# Harmonic-sum rule for a two-sided junction: solution key

**Problem.** A p-n junction of area $A$ depletes to a distance $x_p$ on the p side and $x_n$ on the n side. Its capacitance $C$ is measured against the reverse bias $V_R$ (positive in reverse) and converted with

$$N_{app}=\frac{2}{q\varepsilon A^2}\left[\frac{d(C^{-2})}{dV_R}\right]^{-1},\qquad W=\frac{\varepsilon A}{C}.$$

Find what $N_{app}(W)$ represents, its limits in doping ratio, bias and doping gradient, and the values for a symmetric GaAs junction.

**Premises.** The permittivity $\varepsilon$ is the same on both sides. The net dopings $N_a(x)$ and $N_d(x)$, with $x$ the distance from the metallurgical junction into the respective side, are fully ionised. The depletion edges are sharp, the bias step moves charge at these edges, and the whole step $dV_R$ drops across the depletion layer.

## (a) The rule [5 marks]

A step $dV_R$ uncovers equal and opposite charges of magnitude $dQ$ at the two edges:

$$\frac{dQ}{qA}=N_a(x_p)\,dx_p=N_d(x_n)\,dx_n .$$

These sheets lie $W=x_p+x_n$ apart and raise the field between them by $dQ/(\varepsilon A)$. Hence $dV_R=W\,dQ/(\varepsilon A)$, which gives $C=dQ/dV_R=\varepsilon A/W$. The width grows by

$$dW=dx_p+dx_n=\frac{dQ}{qA}\left[\frac1{N_a(x_p)}+\frac1{N_d(x_n)}\right].$$

Therefore

$$\frac{d(C^{-2})}{dV_R}=\frac{2W}{\varepsilon^2A^2}\frac{dW}{dV_R}=\frac{2}{q\varepsilon A^2}\left[\frac1{N_a(x_p)}+\frac1{N_d(x_n)}\right],$$

and the conversion formula returns

$$\boxed{\frac1{N_{app}(W)}=\frac1{N_a(x_p)}+\frac1{N_d(x_n)},\qquad W=x_p+x_n}$$

## (b) Dimensional analysis [3 marks]

Take uniform doping and let $\psi=V_{bi}+V_R$ be the total potential drop, with $V_{bi}$ the built-in potential. Doping enters Poisson's equation as the charge densities $qN_a$ and $qN_d$. The five quantities $W,\varepsilon,\psi,qN_a,qN_d$ contain three independent dimensions (length, charge, voltage), so two groups remain:

$$\frac{qN_dW^2}{\varepsilon\psi}=f(r),\qquad r=\frac{N_a}{N_d}.$$

Part (a) supplies the function. Integrating $d(W^2)/d\psi=2\varepsilon/(qN_{app})$ from $W=0$ at $\psi=0$ gives

$$W=\sqrt{\frac{2\varepsilon\psi}{qN_{app}}},\qquad f(r)=2\left(1+\frac1r\right).$$

Multiplying both dopings by $\lambda$ at fixed $\psi$ multiplies $N_{app}$ by $\lambda$, $W$ by $\lambda^{-1/2}$ and $C$ by $\lambda^{1/2}$. Exchanging $N_a$ and $N_d$ changes neither $N_{app}$ nor $W$, so the C-V curve of a uniformly doped junction does not reveal which side has which doping.

## (c) Doping ratio [4 marks]

The rule reads $N_{app}=N_d\,r/(1+r)$. Its limits are

| Regime | $N_{app}$ | $W$ at fixed $\psi$ |
|---|---|---|
| $r\gg1$ | $N_d\,(1-1/r+\dots)$ | $\sqrt{2\varepsilon\psi/(qN_d)}\,\left(1+\frac{1}{2r}+\dots\right)$ |
| $r\ll1$ | $N_a\,(1-r+\dots)$ | $\sqrt{2\varepsilon\psi/(qN_a)}\,\left(1+\frac r2+\dots\right)$ |

The lighter doping sets the reading in each limit. The leading forms $N_{app}=N_d$ and $N_{app}=N_a$ cross at $r=1$, where the rule gives half of either.

The doping ratio $r$ is varied in the figure at fixed $N_d$, with uniform doping on both sides; the curves show $N_{app}/N_d$ from the rule and the lighter doping alone, also divided by $N_d$. The rule approaches the lighter doping at both ends and rounds off the corner at $r=1$, where it lies a factor of 2 lower.

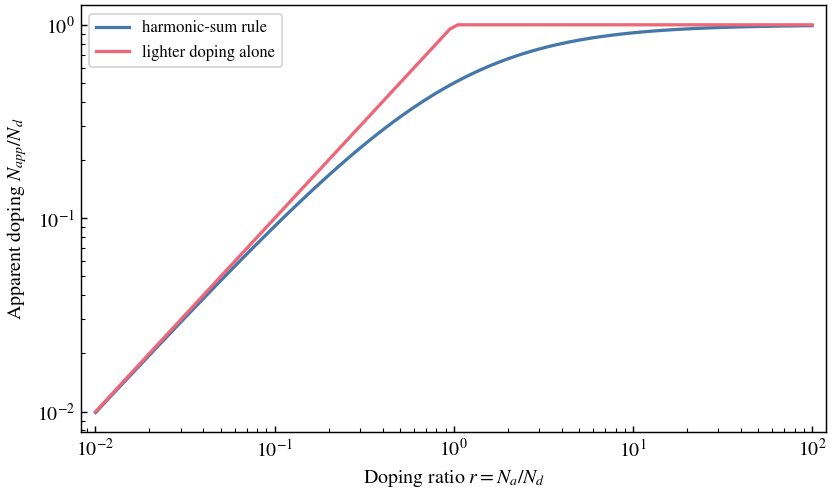

Reading $N_{app}$ as $N_d$ makes a relative error $-1/(1+r)$. To keep its magnitude at or below $\delta$ requires $r\ge1/\delta-1$.

The depth axis is shifted as well. Charge balance $N_ax_p=N_dx_n$ gives $x_n=Wr/(1+r)$, so $W$ exceeds the n-side depth by $x_p=W/(1+r)$.

## (d) Bias [4 marks]

For uniform doping $N_{app}$ is independent of bias, while $W=W_0\sqrt{1+V_R/V_{bi}}$ with $W_0=\sqrt{2\varepsilon V_{bi}/(qN_{app})}$. Hence

$$W\simeq W_0\left(1+\frac{V_R}{2V_{bi}}\right)\quad(V_R\ll V_{bi}),$$

$$W\simeq W_0\sqrt{\frac{V_R}{V_{bi}}}\left(1+\frac{V_{bi}}{2V_R}\right)\quad(V_R\gg V_{bi}).$$

The leading terms cross at $V_R=V_{bi}$. There both two-term forms give $\tfrac32W_0$, against the full result $\sqrt2\,W_0$.

## (e) Doping gradient [6 marks]

**Local slope.** Let primes denote derivatives with respect to distance from the junction. Differentiating the rule and using $N_d\,dx_n=N_a\,dx_p=N_{app}\,dW$ gives

$$\frac{dN_{app}}{dW}=N_{app}^3\left(\frac{N_d'}{N_d^3}+\frac{N_a'}{N_a^3}\right).$$

For $N_a\gg N_d$ at fixed gradients this tends to $N_d'$. For $N_a=N_d$ it is $(N_d'+N_a')/8$, so opposite gradients cancel in the reading.

**One graded side.** Let $N_a=N$ and $N_d=N(1+x/\ell)$ with $\ell>0$. The new length adds the group $W/\ell$. With $t=N_d(x_n)/N=1+x_n/\ell$, charge balance gives $x_p=\ell(t^2-1)/2$. Adding $x_n=\ell(t-1)$ yields $(t+1)^2=4+2W/\ell$. Since $N_{app}=Nt/(1+t)$,

$$N_{app}=N\left[1-\frac{1}{2\sqrt{1+W/(2\ell)}}\right].$$

The two regimes are

$$N_{app}\simeq\frac N2\left(1+\frac{W}{4\ell}\right)\quad(W\ll\ell),\qquad N_{app}\simeq N\left(1-\sqrt{\frac{\ell}{2W}}\right)\quad(W\gg\ell).$$

At small $W$ the relative slope of the reading is $1/(4\ell)$, a quarter of the donor profile's $1/\ell$. At large $W$ the donor edge is the heavier one, and the reading tends to the acceptor doping.

Define the crossover as the midpoint $N_{app}=\tfrac34N$. Then $t=3$, so $W=6\ell$, $x_n=2\ell$ and $x_p=4\ell$. Integrating $d\psi=W\,dQ/(\varepsilon A)$ gives the potential drop required:

$$\psi_c=\frac q\varepsilon\left[\int_0^{x_p}xN_a\,dx+\int_0^{x_n}xN_d\,dx\right]=\frac{38}{3}\,\frac{qN\ell^2}{\varepsilon}.$$

## (f) Symmetric GaAs junction [3 marks]

Data: $N_a=N_d=$ 5 × 10¹⁶ cm$^{-3}$, and a static dielectric constant of 12.87 at 300 K (compiled value, Rakita 2019). The built-in potential is assumed to be 1.2 V, so the widths below belong to this model.

**Doping reading.** The junction sits at the crossover $r=1$:

$$N_{app}=\frac{N_d}{2}$$

which is 2.50 × 10¹⁶ cm$^{-3}$. The doping on each side is twice the reading, and each edge lies at $W/2$. For a reading within a fraction 0.05 of the same $N_d$, the acceptor doping would have to be at least 9.50 × 10¹⁷ cm$^{-3}$.

**Bias dependence.** At zero bias $W_0$ is 261.3 nm. The two-term column uses the small-bias form in the first row, either form in the second and the large-bias form in the third.

| $V_R$ (V) | $W$ (nm) | Two-term $W$ (nm) | $C/C(0)$ |
|---|---|---|---|
| 0.2 | 282.2 | 283.1 | 0.926 |
| 1.2 | 369.5 | 392.0 | 0.707 |
| 10 | 798.3 | 799.6 | 0.327 |

**Graded variant.** Keep $N$ at the same value and let the donor doping rise with an assumed $\ell$ of 100 nm. The reading reaches $\tfrac34N$, or 3.75 × 10¹⁶ cm$^{-3}$, at a width of 600 nm and a total potential drop of 8.90 V. The donor doping at its edge is then $3N$, or 1.50 × 10¹⁷ cm$^{-3}$: four times the reading.